# The kicked rotor at the Talbot time: limits and scaling

**Student:** A kicked condensate has a mass, a wavelength and a period. Why should one number set its resonance?

**Lecturer:** Take noninteracting atoms of mass $M$, kicked instantaneously by a standing wave of light of wavelength $\lambda$:

$$H=\frac{p^2}{2M}+\hbar k\cos Gx\sum_j\delta(t-jT),\qquad G=\frac{4\pi}{\lambda},$$

with $k>0$ dimensionless. Kicks transfer multiples of $\hbar G$, so write $p=\hbar G(n+\beta)$, with $\theta=Gx$ and $n=-i\partial_\theta$ integer-valued. Atoms start at $n=0$, and $\beta$ is conserved. One period is

$$U=e^{-i\tau(n+\beta)^2/2}e^{-ik\cos\theta},\qquad \tau=\frac{\hbar G^2T}{M}.$$

Your three quantities combine into $\tau$. The Talbot time, $\tau=4\pi$, is $T_T=M\lambda^2/2h$. We follow $E=\langle n^2\rangle/2$ after $N$ kicks.

**Student:** Free flight gives each momentum a different phase. How can kicks add?

**Lecturer:** For $\beta=0$ and $\tau=4\pi$ the free factor is $e^{-2\pi in^2}=1$. The state is therefore $\psi=e^{-iz\cos\theta}$ with $z=kN$. The Jacobi–Anger expansion and the angular average of $|\psi'|^2/2$ give

$$P_n=J_n(kN)^2,\qquad E=E_0\equiv\frac{k^2N^2}{4}.$$

At $\tau=2\pi$ the free factor is $(-1)^n$, which shifts $\theta$ by $\pi$ and reverses the cosine. Successive kicks cancel, $U^2=1$, and $E$ alternates between $k^2/4$ and zero. That is antiresonance.

**Student:** Then nothing distinguishes weak from strong resonant driving?

**Lecturer:** The distribution does. For $z\ll1$ the Bessel series give $P_0\simeq1-z^2/2$ and $P_{\pm1}\simeq(z^2/4)(1-z^2/4)$. For large $z$, compare with classical momenta $z\sin\theta$ at uniformly distributed $\theta$, whose fourth moment is $3z^4/8$. Averaging $|\psi''|^2$ gives

$$\langle n^4\rangle=\frac{3z^4}{8}\left(1+\frac{4}{3z^2}\right),$$

so the classical term dominates beyond $z=2/\sqrt3$.

**Student:** But a finite cloud has a spread in $\beta$.

**Lecturer:** At $\tau=2\pi\ell$, with integer $\ell$, the free factor is, up to a phase, the translation $e^{-i\varphi n}$ with $\varphi=\pi\ell(1+2\beta)$. Adding $N$ shifted cosines gives $P_n=J_n(z)^2$ and $E=z^2/4$, now with

$$z=k\,\frac{\sin(N\varphi/2)}{\sin(\varphi/2)}.$$

At antiresonance, even $N$ leaves a residue $E\simeq\pi^2\beta^2E_0$ for $N|\beta|\ll1$. At $\ell=2$, write $z^2=k^2\sum_{|m|<N}(N-|m|)\cos4\pi\beta m$ and average over a centred Gaussian in $\beta$ of standard deviation $\sigma$:

$$\bar E=\frac{k^2}{4}\sum_{|m|<N}(N-|m|)\,e^{-\pi m^2/N_\sigma^2},\qquad N_\sigma=\frac{1}{\sqrt{8\pi}\,\sigma}.$$

Expand the exponential for short trains, and replace the sum by an integral for long ones:

$$\frac{\bar E}{E_0}\simeq\begin{cases}1-\dfrac{\pi(N^2-1)}{6N_\sigma^2},&N\ll N_\sigma,\\[2ex]\dfrac{N_\sigma}{N}\left(1-\dfrac{N_\sigma}{\pi N}\right),&N\gg N_\sigma\gg1.\end{cases}$$

Quadratic growth crosses over to linear growth near $N_\sigma$, independently of $k$.

**Student:** And a timing error? I expect a Fourier width, proportional to $1/N$.

**Lecturer:** That is the weak-kick limit. Set $\beta=0$ and $\tau=4\pi+\epsilon$, so the free factor becomes $e^{-i\epsilon n^2/2}$. With $I=\epsilon n$ and $K=\epsilon k$, the detuning $\epsilon$ acts as Planck's constant and $K$ as the kick strength. Shifting $\theta$ by $\pi$ reverses $k$; complex conjugation reverses both $k$ and $\epsilon$. Hence $E/E_0$ is even in $K$ and in $\epsilon$ separately, and two limits fix its quadratic terms.

For $K\to0$, first-order perturbation theory sums amplitudes of size $k/2$ into $n=\pm1$, with successive phases differing by $\epsilon/2$:

$$\frac{E}{E_0}=\frac{\sin^2(N\epsilon/4)}{N^2\sin^2(\epsilon/4)}\simeq1-\frac{(N^2-1)\epsilon^2}{48}.$$

For $\epsilon\to0$ at fixed $K$, the motion is the classical map $I_{j+1}=I_j+K\sin\theta_j$, $\theta_{j+1}=\theta_j+I_{j+1}$, with $I_0=0$ and $\theta_0=\theta$ uniform. Iterating to second order,

$$\theta_j\simeq\theta+KA_j\sin\theta+K^2C_j\sin\theta\cos\theta,$$

where $A_j=\binom{j+1}{2}$ and $C_j=\binom{j+2}{4}$. Insert this into $I_N=K\sum_{j=0}^{N-1}\sin\theta_j$, square and average:

$$\frac{\langle I_N^2\rangle}{K^2}\simeq\frac{N^2}{2}+\frac{K^2}{8}\left[\Big(\sum A_j\Big)^2+2N\sum C_j-3N\sum A_j^2\right].$$

Doing the sums and combining both limits gives, for $|\epsilon|\ll\epsilon_c$,

$$\frac{E}{E_0}\simeq1-\frac{\epsilon^2}{\epsilon_c^2},\qquad \frac1{\epsilon_c^2}=(N^2-1)\left[\frac1{48}+\frac{k^2(19N^2-1)}{720}\right].$$

The terms are equal at $k^2(19N^2-1)=15$. For $N\gg1$, your width $\epsilon_c\simeq\sqrt{48}/N$ holds when $kN\ll1$. When $kN\gg1$, it narrows to $\epsilon_c\simeq\sqrt{720/19}/(kN^2)$.

**Student:** That parabola turns negative. What happens beyond $\epsilon_c$?

**Lecturer:** For weak kicks, the sine ratio makes $E$ oscillate with $N$. In the classical limit, at leading order in small $|K|$, the map becomes a pendulum conserving $I^2/2+K\cos\theta$. Starting from $I=0$ requires $I^2\le4|K|$, so $E\le2k/|\epsilon|$. This ceiling meets $E_0$ at $|\epsilon|=8/(kN^2)$, the same scaling.

**Student:** What does this demand of a rubidium condensate?

**Lecturer:** Take $^{87}$Rb, with $M=$ 86.909 amu, and assume for the model $\lambda=$ 780 nm, $k=$ 1.5 and $\sigma=$ 0.01. Resonance lies at $T_T=$ 66.3 μs and antiresonance at 33.1 μs. The momentum crossover is $N_\sigma=$ 19.9 kicks, or 1.32 ms. The timing scale, evaluated at $\beta=0$, is $\delta T=\epsilon_cT_T/4\pi$.

| Quantity | $N=$ 10 | $N=$ 100 |
|---|---|---|
| $E_0$ | 56.25 | 5625 |
| $\bar E/E_0$, full sum | 0.887 | 0.187 |
| $\bar E/E_0$, expansion | 0.870 (short train) | 0.187 (long train) |
| $\delta T$ in ns | 217 | 2.16 |

Both trains lie in the regime $kN\gg1$, so at $\beta=0$ ten times as many kicks make $\delta T$ about a hundred times smaller.

The plot below shows $\delta T$ against $N$ at $\beta=0$ and $T_T=$ 66.3 μs, for our $k=$ 1.5 and for the weaker kicks $k=$ 0.1 and 0.01. The weakest kicks follow your Fourier width, proportional to $1/N$, at first, then bend over to $1/N^2$ near $kN=$ 0.89. Stronger kicks leave the Fourier width sooner, and for $k=$ 1.5 the timing scale falls as $1/N^2$ over the whole range shown.

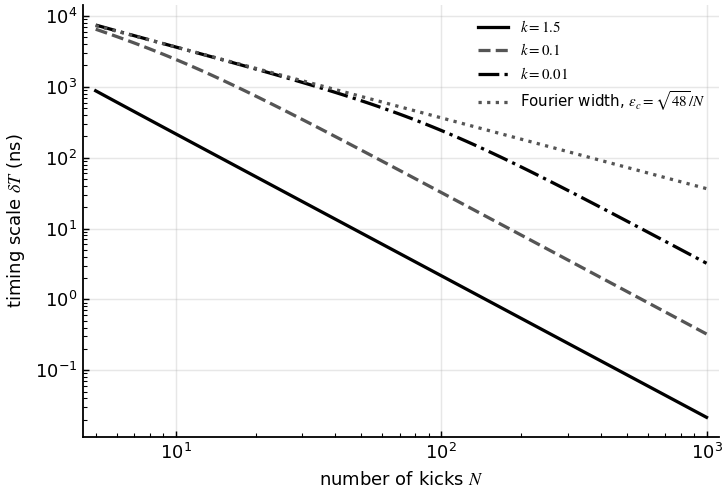

